# Appendix A. Double expansion of the two-electron ground-state energy and its inversion for Pb$^{80+}$

## A.1 Model and scaling

Two electrons move in the field of a fixed point nucleus of charge $Z$. Hartree atomic units are used, with $E_h$ = 27.211386 eV, and rest energies are subtracted. The fine-structure constant $\alpha$ is treated as adjustable; its physical value $\alpha_0$ has $1/\alpha_0$ = 137.035999. With the Dirac matrices $\boldsymbol\alpha$ and $\beta$, the Hamiltonian is

$$
H=\sum_{i=1}^{2}\left[\frac{\boldsymbol\alpha_i\cdot\mathbf p_i}{\alpha}+\frac{\beta_i-1}{\alpha^2}-\frac{Z}{r_i}\right]+\frac1{r_{12}}+\lambda V_B ,
$$

$$
V_B=-\frac{\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2+(\boldsymbol\alpha_1\cdot\hat{\mathbf r}_{12})(\boldsymbol\alpha_2\cdot\hat{\mathbf r}_{12})}{2r_{12}} .
$$

The weight $\lambda$ of the Breit operator $V_B$ is 0 for the Dirac–Coulomb and 1 for the Dirac–Coulomb–Breit Hamiltonian. The electron–electron interaction is taken between projectors onto the positive-energy states of the one-electron operator. The model contains no radiative terms.

Put $\mathbf r_i=\mathbf r_i'/Z$ and divide $H$ by $Z^2$. The one-electron operator and its projectors then depend on $Z$ and $\alpha$ through the single variable $x=(Z\alpha)^2$, and the interaction acquires the factor $1/Z$. Perturbation theory in the interaction gives the formal series

$$
E=Z^2f_0(x)+Zf_1(x)+f_2(x)+Z^{-1}f_3(x)+\dots \tag{A1}
$$

We write $\gamma=\sqrt{1-x}$ and $s=2\gamma$, and take $0\le x<3/4$, so that $s>1$.

The Dirac ground state of one electron is

$$
\psi=g(r)\begin{pmatrix}\chi\\ i\tau\,(\boldsymbol\sigma\cdot\mathbf n)\,\chi\end{pmatrix},\qquad g\propto r^{\gamma-1}e^{-Zr},\qquad \tau=\frac{Z\alpha}{1+\gamma},
$$

where $\mathbf n=\mathbf r/r$, $\boldsymbol\sigma$ denotes the Pauli matrices and $\chi$ is a constant unit spinor. Its energy is $\varepsilon=(\gamma-1)/\alpha^2=-Z^2/(1+\gamma)$, so

$$
f_0=-\frac{2}{1+\gamma}=-1-\frac x4+O(x^2). \tag{A2}
$$

The density $\rho=(1+\tau^2)g^2$ is spherical, and the normalised distribution of $q=2Zr$ is $q^se^{-q}/\Gamma(s+1)$. In the unperturbed $1s^2$ state the two spinors $\chi$ are coupled to a singlet. The projectors leave this state unchanged, so $Zf_1$ is its expectation value of $1/r_{12}+\lambda V_B$.

## A.2 Coulomb repulsion

Let $r_<$ and $r_>$ be the smaller and the larger of the two radii, and define $M_k=\langle r_<^k/r_>^{k+1}\rangle$. The two orderings of the radii contribute equally:

$$
M_k=\frac{4Z}{\Gamma(s+1)^2}\int_0^\infty dq\,q^{s-k-1}e^{-q}\int_0^q dq'\,q'^{\,s+k}e^{-q'} .
$$

Substituting $q'=tq$, integrating over $q$ and then setting $u=t/(1+t)$ gives

$$
M_k=4^{s+1}ZR\,L_k,\qquad L_k=\int_0^{1/2}u^{s+k}(1-u)^{s-k-1}\,du, \tag{A3}
$$

where, by the duplication formula of the gamma function,

$$
R=\frac{\Gamma(2s+1)}{4^s\,\Gamma(s+1)^2}=\frac{\Gamma(2\gamma+\frac12)}{\sqrt\pi\,\Gamma(2\gamma+1)} .
$$

For spherical densities the angular average of $1/r_{12}$ is $1/r_>$, so the Coulomb repulsion is $J=M_0$. The integrand of $L_0$ can be written as $[u(1-u)]^{s-1}[\frac12-\frac12(1-2u)]$. The first part gives a beta function and the second is a total derivative:

$$
L_0=\frac{\Gamma(s)^2}{4\,\Gamma(2s)}-\frac{4^{-s}}{2s}.
$$

Hence

$$
J=Zj(x),\qquad j=\frac1\gamma\left[1-\frac{\Gamma(2\gamma+\frac12)}{\sqrt\pi\,\Gamma(2\gamma+1)}\right]. \tag{A4}
$$

At $s=2$ we have $R=3/8$, and $d\ln R/ds$ is the difference of the digamma function at $5/2$ and at $3$, which is $\frac76-2\ln2$. With $s=2-x+O(x^2)$ and $1/\gamma=1+x/2+O(x^2)$,

$$
j=\frac58+\frac34(1-\ln2)\,x+O(x^2). \tag{A5}
$$

## A.3 Breit energy

The Breit operator can be split as

$$
V_B=-\frac{\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2}{r_{12}}-\frac12(\boldsymbol\alpha_1\cdot\nabla_1)(\boldsymbol\alpha_2\cdot\nabla_2)\,r_{12},
$$

with the gradients acting on $r_{12}$. The Pauli commutation relations and $2\tau/(1+\tau^2)=Z\alpha$ give, for any two spinors $\chi_a$ and $\chi_b$,

$$
\psi_a^\dagger\boldsymbol\alpha\,\psi_b=Z\alpha\,\rho(r)\,\chi_a^\dagger(\boldsymbol\sigma\times\mathbf n)\chi_b .
$$

This field is divergence-free, so the second part of $V_B$ vanishes on integration by parts. In the first part the dipole term of $1/r_{12}$ is selected: the angular average of $n_{1i}n_{2j}/r_{12}$ is $\delta_{ij}\,r_</(9r_>^2)$. The average of $(\boldsymbol\sigma_1\times\mathbf n_1)\cdot(\boldsymbol\sigma_2\times\mathbf n_2)/r_{12}$ is therefore $\frac29\,\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2\,r_</r_>^2$. In the singlet $\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2=-3$, so $\langle V_B\rangle=\frac23xM_1$.

One integration by parts in (A3) gives $(s-1)L_1=(s+1)L_0-4^{-s}$. It follows that

$$
\langle V_B\rangle=Zb(x),\qquad b=\frac{2x}{3}\,\frac{(2\gamma+1)\,j-4R}{2\gamma-1}=\frac x4+O(x^2). \tag{A6}
$$

## A.4 The double expansion

The first-order function is $f_1=j+\lambda b$. The model is closed by two assumptions: $f_2=c_0+c_1x$ with constants $c_0$ and $c_1$, and $f_n=0$ for $n\ge3$. Its energy is then

$$
E=2\varepsilon+Z\,[\,j(x)+\lambda b(x)\,]+c_0+c_1x . \tag{A7}
$$

Inserting (A2), (A5) and (A6) gives, at fixed $Z$,

$$
E=-Z^2+\frac58Z+c_0+\alpha^2\left(-\frac{Z^4}{4}+aZ^3+c_1Z^2\right)+O(\alpha^4),
$$

$$
a=\frac34(1-\ln2)+\frac\lambda4 . \tag{A8}
$$

The coefficient $a$ is 0.2301 for the Coulomb interaction alone and 0.4801 with the full Breit operator. It does not depend on the assumptions about $f_2$ and the higher functions.

## A.5 The data

Table A1 lists first ionisation energies $I=\varepsilon-E$ as a relativistic structure calculation would yield them. The values were made for this exercise and are rounded to a step $\Delta$ = 0.1 eV. Runs 1 to 3 treat Pb$^{80+}$, with $Z_0$ = 82, at three values of $\alpha$; run 1 is the nonrelativistic limit. At the physical value, $x_0=(Z_0\alpha_0)^2$ = 0.358062. Run 4 treats Nb$^{39+}$, with half the charge and twice the physical $\alpha$, so that it also has $x=x_0$.

**Table A1.** Made-up ionisation energies.

| Run | $Z$ | $(\alpha/\alpha_0)^2$ | $x$ | $I$ (eV) |
|---|---|---|---|---|
| 1 | 82 | 0 | 0 | 90094.5 |
| 2 | 82 | 1/2 | $x_0/2$ | 94395.8 |
| 3 | 82 | 1 | $x_0$ | 99729.1 |
| 4 | 41 | 4 | $x_0$ | 24474.3 |

The unknowns are the Breit weight $\lambda$, the second-order constants $c_0$ and $c_1$, and through $\lambda$ the coefficient $a$.

The part of $I$ that contains no unknown is $I^{(0)}=Z^2/(1+\gamma)-Zj$. By (A7), the reduced datum $y=I^{(0)}-I$ is linear in the parameters:

$$
y=\lambda\,Zb(x)+c_0+c_1x . \tag{A9}
$$

**Table A2.** Reduction of the data, all in eV.

| Run | $I^{(0)}$ | $Zb$ | $y$ |
|---|---|---|---|
| 1 | 90090.097 | 0 | -4.403 |
| 2 | 94494.284 | 105.800 | 98.484 |
| 3 | 99945.802 | 226.928 | 216.702 |
| 4 | 24577.565 | 113.464 | 103.265 |

In the formulas below, $y_i$ and $\Delta$ are in hartree, and $b_0=b(x_0)$ = 0.101701.

## A.6 Two inversions

Run 1 gives $c_0=y_1$ directly. The other two parameters can be obtained in two ways.

**Route A: lead alone.** The second difference $y_1-2y_2+y_3$ removes $c_0$ and $c_1$. Define

$$
D=b(x_0)-2b(x_0/2),\qquad \kappa=b_0/D,
$$

with the values $D$ = 0.006870 and $\kappa$ = 14.80. Then

$$
\lambda_A=\frac{y_1-2y_2+y_3}{Z_0D},\qquad c_{1A}=\frac{y_3-y_1-\kappa\,(y_1-2y_2+y_3)}{x_0}. \tag{A10}
$$

If $b$ were linear in $x$, $D$ would vanish. Thus at fixed $Z$ the terms of order $\alpha^2$ determine the combination $aZ+c_1$, and route A separates its two parts through the curvature of $b$.

**Route B: two charges at equal $x$.** By (A1), runs 3 and 4 have the same $f_2$, while their first-order terms differ by a factor of 2. Therefore

$$
\lambda_B=\frac{2(y_3-y_4)}{Z_0b_0},\qquad c_{1B}=\frac{2y_4-y_3-y_1}{x_0}. \tag{A11}
$$

## A.7 Propagation of the rounding errors

We take $Z$, $\alpha$ and the energy unit as free of error. The rounding errors are modelled as independent and uniform on $[-\Delta/2,\Delta/2]$. Each $y_i$ then has the standard deviation $\sigma=\Delta/\sqrt{12}$ = 0.0289 eV.

Every estimate above is a linear form $p=\sum_iw_iy_i$, with the error $\delta p=\sum_iw_i\,\delta y_i$. For two such forms $p$ and $p'$, independence gives the variance and the covariance, and the triangle inequality gives a bound that needs no independence:

$$
\sigma_p^2=\sigma^2\sum_iw_i^2,\qquad \operatorname{cov}(p,p')=\sigma^2\sum_iw_iw_i',\qquad |\delta p|\le\frac\Delta2\sum_i|w_i| .
$$

The weights are read from (A10) and (A11). For example, those of $x_0c_{1A}$ are $(-1-\kappa,\;2\kappa,\;1-\kappa)$. Their squares sum to $2+6\kappa^2$ and, since $\kappa>1$, their absolute values sum to $4\kappa$.

**Table A3.** Inferred parameters, with $c_0$ and $c_1$ in hartree.

| Estimate | Standard error | Bound on the error | Value and standard error |
|---|---|---|---|
| $c_0$ | $\sigma$ | $\Delta/2$ | -0.1618 ± 0.0011 |
| $\lambda_A$ | $\sqrt6\,\sigma/(Z_0D)$ | $2\Delta/(Z_0D)$ | 1.0001 ± 0.0046 |
| $c_{1A}$ | $\sqrt{2+6\kappa^2}\,\sigma/x_0$ | $2\kappa\Delta/x_0$ | -0.60 ± 0.11 |
| $\lambda_B$ | $2\sqrt2\,\sigma/(Z_0b_0)$ | $2\Delta/(Z_0b_0)$ | 0.9998 ± 0.0004 |
| $c_{1B}$ | $\sqrt6\,\sigma/x_0$ | $2\Delta/x_0$ | -0.592 ± 0.007 |

The standard error of $\lambda$ is larger on route A than on route B by the factor $\sqrt3\,\kappa/2$ = 12.8. The covariances of $\lambda$ and $c_1$ are $-6\kappa\sigma^2/(Z_0Dx_0)$ on route A and $-6\sigma^2/(Z_0b_0x_0)$ on route B. The corresponding correlation coefficients are

$$
C_A=-\left(1+\frac1{3\kappa^2}\right)^{-1/2},\qquad C_B=-\frac{\sqrt3}{2}.
$$

The value $C_A$ = -0.9992 shows that, with lead alone, an error in the Breit weight is almost fully tied to an error of opposite sign in $c_1$.

Four data and three parameters leave one consistency condition. The difference $\lambda_A-\lambda_B$ has the weights $(\kappa,\,-2\kappa,\,\kappa-2,\,2)/(Z_0b_0)$. Since $\kappa>2$, rounding can make its magnitude at most $2\Delta/(Z_0D)$ = 0.0130. The data give 0.0004, so they are consistent with (A7).

By (A8), the error of $a$ is a quarter of that of $\lambda$. Route B gives

$a$ = 0.48008 ± 0.00009.

This agrees, within the rounding bound of 0.00022, with the value 0.48014 for the full Breit operator. The inferred Breit energy of the model Pb$^{80+}$ ion is $\lambda_BZ_0b_0$ = 226.87 ± 0.08 eV, to be added to the Coulomb repulsion $J$ = 1635.54 eV.

## A.8 Errors from the form of the model

A term that is present in the data but absent from (A7) passes through the same weights and biases the estimates. Two such cases follow, and then the effect of truncating (A7) itself.

**Curvature of $f_2$.** A term $c_2x^2$ adds $c_2x_0^2/2$ to the second difference and cancels in $y_3-y_4$:

$$
\delta\lambda_A=\frac{c_2x_0^2}{2Z_0D},\qquad \delta\lambda_B=0 .
$$

The bias of route A is 0.114 per hartree of $c_2$. It exceeds the standard error of $\lambda_A$ once $|c_2|$ is larger than 0.041 hartree.

**Third order in $1/Z$.** A constant $f_3$ adds $f_3/Z_0$ to runs 1 to 3 and $2f_3/Z_0$ to run 4. It shifts the estimate of $c_0$ by $f_3/Z_0$, and

$$
\delta\lambda_A=0,\qquad \delta\lambda_B=-\frac{2f_3}{Z_0^2b_0}.
$$

The bias of route B is -0.0029 per hartree of $f_3$. Each route's estimate of $\lambda$ is thus unaffected by one of these two terms, and each term shifts the difference $\lambda_A-\lambda_B$ used in the consistency condition.

**Truncation in $x$.** Runs 3 and 4 determine $f_1(x_0)=j(x_0)+\lambda_Bb_0$ = 0.83467. If $\varepsilon$ is kept in closed form but $f_1$ is replaced by $5/8+ax$, the inferred coefficient is

$$
a_{\rm lin}=\frac{f_1(x_0)-5/8}{x_0},
$$

which equals 0.5856. This is the slope of a chord of $f_1$, whereas $a$ is the slope at $x=0$. It exceeds the route B value of $a$ by 0.1055, more than a hundred times the rounding bound. At the nuclear charge of lead, the closed forms (A4) and (A6) are what connects the data to the coefficient of $Z^3\alpha^2$.

The truncation of $f_1$ to a straight line is illustrated in the figure, which shows $f_1=j+\lambda b$ against $x$ at the fixed weight $\lambda_B$ = 0.9998, together with its tangent at $x=0$ and its chord from $x=0$ to $x_0$ = 0.358. The closed form bends upward and lies well above the tangent at $x_0$. The chord therefore has the slope $a_{\rm lin}$ = 0.5856, larger than the slope $a$ = 0.4801 of the tangent.

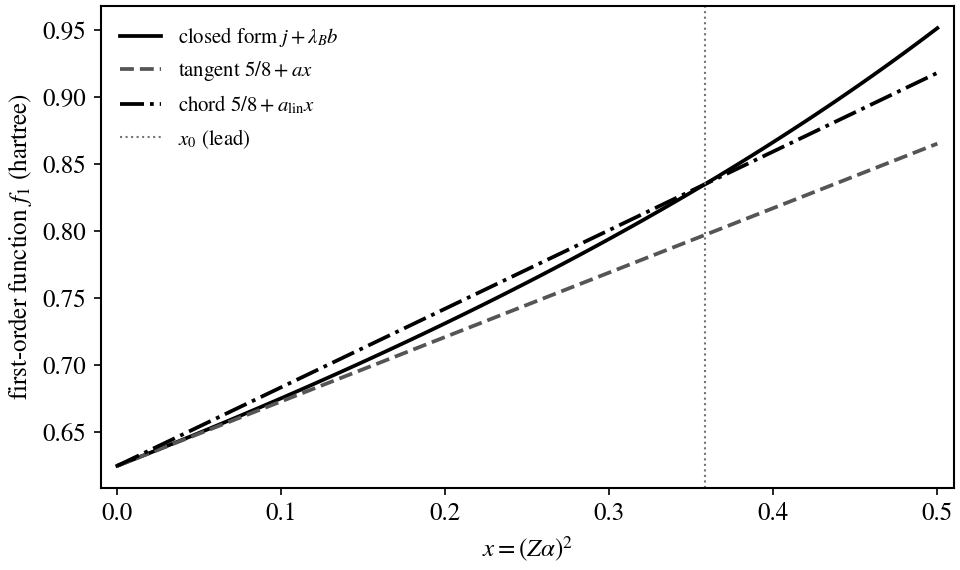

## A.9 Comparison with the generating values

Table A1 was generated from (A7) with the assumed parameters $\lambda$ = 1, $c_0$ = −0.16 hartree and $c_1$ = −0.6 hartree. These values, and the energies inferred above, belong to the model and not to the real ion.

**Table A4.** Actual errors and rounding bounds, with $c_0$ and $c_1$ in hartree.

| Estimate | Magnitude of the actual error | Bound |
|---|---|---|
| $c_0$ | 0.0018 | 0.0018 |
| $\lambda_A$ | 0.0001 | 0.0130 |
| $c_{1A}$ | 0.001 | 0.304 |
| $\lambda_B$ | 0.00024 | 0.00088 |
| $c_{1B}$ | 0.0079 | 0.0205 |

All five estimates recover the generating values within their bounds.